# Net interstitials and vacancies left after local recombination

## 1. What is counted, and with which sign

Silicon ions enter a silicon target through the plane $z=0$, and $z$ grows into the target. All densities are averages over the directions parallel to the surface. The premises are these.

1. **Ions.** The fluence is $\Phi$ (ions per unit area). Each ion stops in the target and supplies one extra atom. The range density $p(z)$ is the probability per unit depth of stopping at $z$, so $\int_0^\infty p\,dz=1$.
2. **Displacements.** Each ion displaces $N_d(z)$ atoms per unit depth, counted where they start. Each displaced atom leaves one vacancy at its start and becomes one interstitial at its end.
3. **Distances.** An atom that starts at $z'$ ends at $z'+s$. The probability density of $s$ is $w(s;z')$, with $\int w\,ds=1$ and $w=0$ for $|s|>a$. Positive $s$ means forward, away from the surface. The first two moments are
$$h(z)=\int s\,w(s;z)\,ds,\qquad m_2(z)=\int s^2\,w(s;z)\,ds .$$
4. **Dose.** $N_d$, $p$ and $w$ do not change during the implantation, and the surface does not recede.
5. **Recombination.** An interstitial and a vacancy at the same depth annihilate as a pair. Defects do not migrate in depth and have no other sinks.

The quantity to follow is the difference "interstitials minus vacancies". A positive value is an excess of atoms over lattice sites, and a negative value is a deficit.

> **Predict.** Suppose that $N_d$ and $w$ do not depend on depth. Forward motion then carries atoms out of every thin slice. Does it leave vacancies behind?

Away from the surface it does not. As many atoms arrive from the shallower side as leave towards the deeper side. A net effect of forward motion therefore needs a change with depth, and the next step finds which change counts.

## 2. Sources per ion

Consider a depth $z>a$, so that every possible starting point $z-s$ lies inside the target. Per ion and unit depth, the vacancy source is
$$g_V(z)=N_d(z).$$

Interstitials at $z$ have two origins: the stopped ion, and atoms that started at $z-s$ and moved by $s$. Adding over $s$ gives
$$g_I(z)=p(z)+\int N_d(z-s)\,w(s;z-s)\,ds .$$

The weight is evaluated at the starting point $z-s$, because that is where the displacement begins. With the abbreviation $G_s(z)=N_d(z)\,w(s;z)$ and the normalisation $\int w\,ds=1$, the vacancy source is $\int G_s(z)\,ds$. The net source per ion is therefore
$$\Delta(z)=g_I-g_V=p(z)+\int\left[G_s(z-s)-G_s(z)\right]ds. \tag{1}$$

No expansion has been made up to here.

> **Predict.** The bracket compares the same function at two nearby depths. To first order in $s$, what does it become, and will $h$ stand inside or outside the derivative?

## 3. Short displacements

Let $G_s$ be twice continuously differentiable in depth. Taylor's theorem gives
$$G_s(z-s)=G_s(z)-s\,\frac{\partial G_s}{\partial z}(z)+\frac{s^2}{2}\,\frac{\partial^2 G_s}{\partial z^2}(\xi),$$
where $\xi$ lies between $z-s$ and $z$. Insert this into (1). The zeroth-order terms cancel. In the first-order term the depth derivative can be taken outside the integral over $s$:
$$-\int s\,\frac{\partial}{\partial z}\left[N_d(z)w(s;z)\right]ds
=-\frac{d}{dz}\left[N_d(z)\int s\,w(s;z)\,ds\right]
=-\frac{d(N_dh)}{dz}.$$

So $h$ stands inside the derivative. A mean distance that changes with depth produces a net source even where $N_d$ is constant. The result is
$$\Delta(z)=p(z)-\frac{d(N_dh)}{dz}+\varepsilon(z),\tag{2}$$
$$|\varepsilon(z)|\le\frac12\int s^2\max_{|z'-z|\le a}\left|\frac{\partial^2G_s}{\partial z^2}(z')\right|ds .\tag{3}$$

> **Predict.** Is a small mean distance $h$ enough to justify dropping $\varepsilon$?

It is not. Take a depth-independent $w$ that is symmetric in $s$. Then $h=0$, yet the next term of the expansion is $\tfrac12 m_2\,d^2N_d/dz^2$, which need not vanish. Backward and forward moves cancel in the mean distance, while their spread still smooths the interstitial profile.

The condition must therefore involve both moments. If $N_d$ and $w$ vary over a depth scale $L$, the first-order term scales as $N_d|h|/L$ and the remainder as $N_dm_2/(2L^2)$. The remainder can be dropped against the first-order term when
$$\frac{m_2}{2L}\ll |h| .\tag{4}$$

This is the sense in which the displacements have to be short. Where the first-order term passes through zero, $\varepsilon$ has to be judged against the largest value of that term or against $p$.

## 4. What recombination changes and what it leaves alone

Let $C_I(z,t)$ and $C_V(z,t)$ be the interstitial and vacancy concentrations, both zero at the start. With the ion flux $\dot\Phi$ and a recombination coefficient $K>0$,
$$\frac{\partial C_I}{\partial t}=\dot\Phi\,g_I-KC_IC_V,\qquad
\frac{\partial C_V}{\partial t}=\dot\Phi\,g_V-KC_IC_V .$$

> **Predict.** Which combination of these two equations no longer contains $K$?

Subtract them. The recombination terms are equal and drop out:
$$\frac{\partial}{\partial t}(C_I-C_V)=\dot\Phi\,\Delta .$$

Integration over the implantation gives
$$C_I-C_V=\Phi\,\Delta(z)\equiv D(z).\tag{5}$$

Each recombination event removes one defect of each kind, so the difference keeps this value after the beam is switched off. The sum of the two concentrations does not.

Now show that the minority species disappears. Take a depth with $D>0$ and let $t$ run from the end of the implantation. Since $C_I=C_V+D$,
$$\frac{\partial C_V}{\partial t}=-KC_V(C_V+D).$$

With the starting value $C_0$, the solution is
$$C_V(t)=\frac{DC_0}{(C_0+D)e^{KDt}-C_0},$$
which tends to zero. For $D<0$ the same argument holds with the two species exchanged and $|D|$ in place of $D$. For $D=0$ both concentrations are equal and fall as $C_0/(1+KC_0t)$, which also tends to zero.

Complete recombination therefore leaves
$$C_I^{\rm final}=\max(\Phi\Delta,0),\qquad C_V^{\rm final}=\max(-\Phi\Delta,0).\tag{6}$$

With (2) and condition (4), the signed excess for $z>a$ is
$$\boxed{\,C_I^{\rm final}-C_V^{\rm final}=\Phi\left[p(z)-\frac{d(N_dh)}{dz}\right]\,}\tag{7}$$

A positive bracket gives surviving interstitials. A negative bracket gives surviving vacancies. For $h>0$ and constant, vacancies survive where $N_d$ rises with depth steeply enough to outweigh $p$.

## 5. The surface layer and the atom balance

> **Predict.** Integrate the bracket in (7) from depth $a$ to infinity. Should the answer be one extra atom per ion?

Let $N_dh$ vanish at great depth, and write $P(z)=\int_0^zp\,dz'$. Then
$$\int_a^\infty\left[p-\frac{d(N_dh)}{dz}\right]dz=1-P(a)+(N_dh)(a).\tag{8}$$

For small $P(a)$ and positive $h$ this can exceed one. The additional atoms come from the layer $0<z<a$, where (7) does not apply. To see this, count the displaced atoms that cross the plane $z$ in the forward direction, minus those that cross it backward:
$$J(z)=\int ds\int_{z-s}^{z}G_s(z')\,dz',$$
with $G_s=0$ for $z'<0$. For negative $s$ the reversed limits supply the minus sign. For $z>a$, differentiation gives
$$-\frac{dJ}{dz}=\int\left[G_s(z-s)-G_s(z)\right]ds,$$
which is the displacement part of (1). To first order in $s$ the inner integral is $sG_s(z)$, so $J=N_dh$.

At $z=0$ no atom enters from outside. If $Y$ displaced atoms per ion leave through the surface, then $J(0)=-Y$. The layer between $0$ and $a$ gains $P(a)$ stopped ions, loses $Y$ atoms outward and loses $J(a)$ atoms inward:
$$\int_0^a\Delta\,dz=P(a)-Y-J(a).$$

Adding this to (8), with $J(a)=(N_dh)(a)$, gives $1-Y$ for the whole target. The near-surface deficit, $J(a)+Y-P(a)$, thus equals the additional atoms deeper down, $J(a)-P(a)$, plus the $Y$ atoms lost through the surface.

## 6. Numerical illustration: silicon ions at 2 MeV in silicon

The fluence is 10¹⁴ cm$^{-2}$. The model uses two Gaussian profiles and a depth-independent displacement law:
$$p(z)=\frac{e^{-(z-R_p)^2/(2\sigma_p^2)}}{\sqrt{2\pi}\,\sigma_p},\qquad
N_d(z)=\frac{\nu\,e^{-(z-R_d)^2/(2\sigma_d^2)}}{\sqrt{2\pi}\,\sigma_d}.$$

Here $\nu$ is the area under the complete Gaussian. The displacement $s$ is uniformly distributed between $h-b$ and $h+b$. The ion energy enters through the profile parameters, all of which are assumed:

| Assumed parameter | Value |
|---|---|
| Mean ion depth $R_p$ | 2000 nm |
| Range spread $\sigma_p$ | 250 nm |
| Centre of the displacement profile $R_d$ | 1700 nm |
| Width of the displacement profile $\sigma_d$ | 500 nm |
| Displacement area $\nu$ | 4000 atoms per ion |
| Mean forward distance $h$ | 0.5 nm |
| Half-width of the distance distribution $b$ | 3 nm |

The results below belong to this model. The part of the range Gaussian at $z<0$ is 6 × 10⁻¹⁶, and it is dropped from the normalisation.

**Check the expansion first.** The uniform distribution gives
$$m_2=h^2+\frac{b^2}{3},\qquad a=h+b,$$
so $m_2$ is 3.25 nm$^2$ and $a$ is 3.50 nm. Write $N_0=\nu/(\sqrt{2\pi}\sigma_d)$ for the peak of $N_d$ and $q=(z-R_d)/\sigma_d$. Then
$$\frac{d^2N_d}{dz^2}=\frac{N_0}{\sigma_d^2}(q^2-1)e^{-q^2/2}.$$

The extrema of this expression lie at $q=0$ and $q=\pm\sqrt3$, where the factors after $N_0/\sigma_d^2$ are $-1$ and $2e^{-3/2}<1$. Hence $|\varepsilon|\le m_2N_0/(2\sigma_d^2)$. The largest first-order term, reached at $q=-1$, is $hN_0e^{-1/2}/\sigma_d$. The ratio of the bound to this term is
$$\eta=\frac{m_2\sqrt e}{2h\sigma_d},$$
which equals 0.0107. On this measure the first-order formula serves the model.

> **Predict.** On which side of the ion range will the vacancies remain?

For constant $h$ the bracket in (7) becomes
$$\Delta(z)=p(z)+\frac{h(z-R_d)}{\sigma_d^2}N_d(z).$$

For $z\ge R_d$ both terms are non-negative and $p>0$, so interstitials remain. For $a<z<R_d$ the terms compete. The ratio of $p$ to $h\,dN_d/dz$ satisfies
$$\frac{d}{dz}\ln\frac{p}{h\,dN_d/dz}=\frac{R_p-z}{\sigma_p^2}-\frac{R_d-z}{\sigma_d^2}+\frac1{R_d-z}>0,$$
because $R_p>R_d$ and $\sigma_p<\sigma_d$. The ratio is below one at $z=a$ and grows without bound as $z\to R_d$. There is thus one crossover $z_c$, with vacancies on its shallow side and interstitials on its deep side. Solving $\Delta(z_c)=0$ gives a depth of 1620 nm.

Vacancies survive on the shallow side of $z_c$ and interstitials on the deep side, where the stopped ions and the displacements add up to a higher peak. The curves show the signed excess (7) and its two terms against depth, for a fluence of 10¹⁴ cm$^{-2}$, a mean forward distance of 0.5 nm and the profile parameters of the table. The displacement term alone changes sign at $R_d$, and the stopped ions move the crossover to the shallower depth $z_c$.

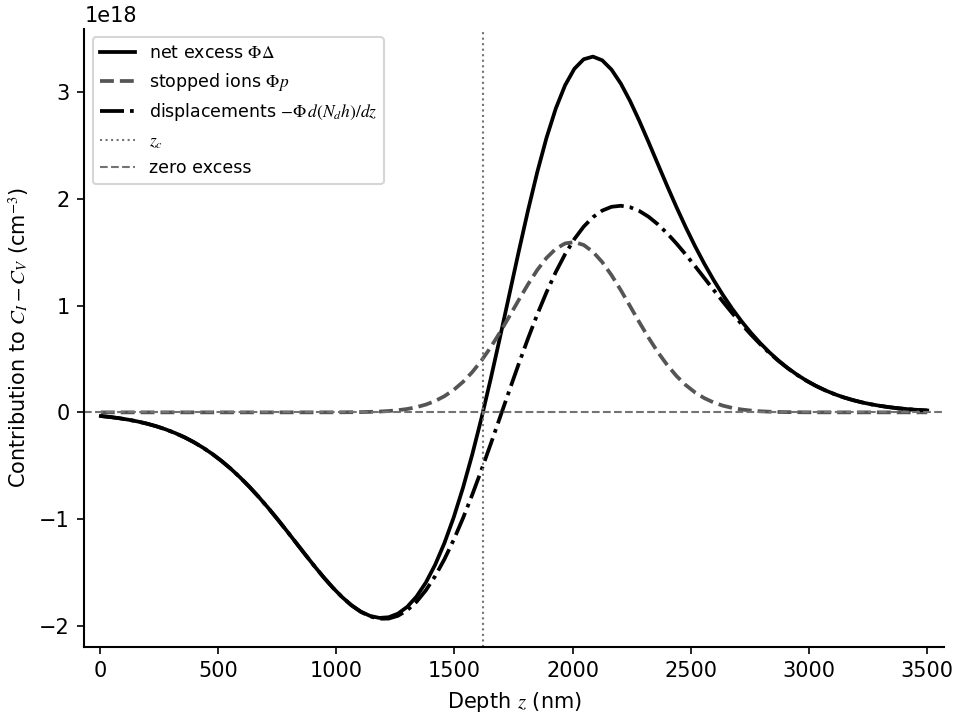

Integration of (7) on each side gives the numbers per ion:
$$n_V=h\left[N_d(z_c)-N_d(a)\right]-\left[P(z_c)-P(a)\right],$$
$$n_I=1-P(z_c)+hN_d(z_c).$$

| Quantity | Value |
|---|---|
| Surviving vacancies per ion, $a<z<z_c$ | 1.51 |
| Surviving interstitials per ion, $z>z_c$ | 2.51 |
| Vacancies per unit area, $\Phi n_V$ | 1.51 × 10¹⁴ cm$^{-2}$ |
| Interstitials per unit area, $\Phi n_I$ | 2.51 × 10¹⁴ cm$^{-2}$ |
| Vacancy excess at $z=R_d-\sigma_d$ | 1.93 × 10¹⁸ cm$^{-3}$ |
| Interstitial excess at $z=R_p$ | 3.20 × 10¹⁸ cm$^{-3}$ |

At $z=R_d-\sigma_d$ the ions create 1.94 × 10²¹ vacancies per cm$^3$ in total, so the surviving fraction there is 9.95 × 10⁻⁴.

The difference $n_I-n_V$ is 1.0050. By (8) its excess over one is $hN_d(a)-P(a)$, the number of atoms per ion that the surface layer passes inward, less the ions that stop in that layer.